**Grey curves in a tunnelling diagram: not electron paths**

The grey curves aren't trajectories, so your electron doesn't climb one to escape over the barrier. Each curve joins points with the same WKB tunnelling factor, accumulated from $x=0$, for electrons of different energies. Follow the green electron instead: it keeps its energy and moves straight to the right.

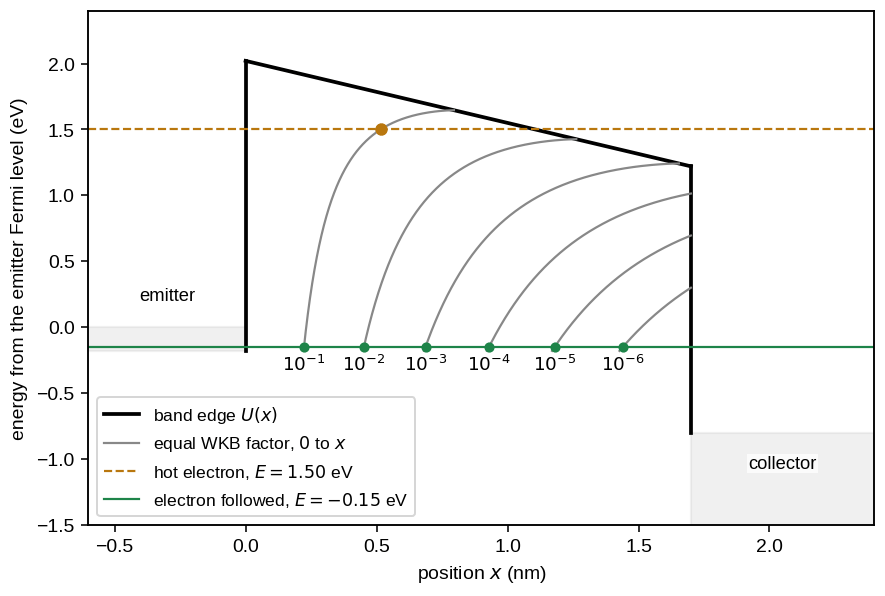

At each green dot, its tunnelling factor has dropped by another factor of ten. The dots spread out slightly because the sloping band edge comes down towards the green line, which slows the decay. Now compare the gap between the last dot and the right wall with the gap between the last two dots. They are nearly equal, so one more factor of ten is due: about $10^{-7}$ for the whole crossing of this model dielectric, whose parameters are close to silicon nitride's.

If it gets through, it arrives with its energy unchanged, but the collector's Fermi level is at $-0.8$ eV. The electron is therefore hot there, by $-0.15-(-0.8)=0.65$ eV, which it can lose by scattering in the collector.

The orange electron has an easier passage. Find where its dashed line meets the sloping edge: tunnelling ends there, inside the dielectric. It has crossed only one grey curve, so its final factor lies between $10^{-1}$ and $10^{-2}$.

Cost: the calculation behind this needed 0.03 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
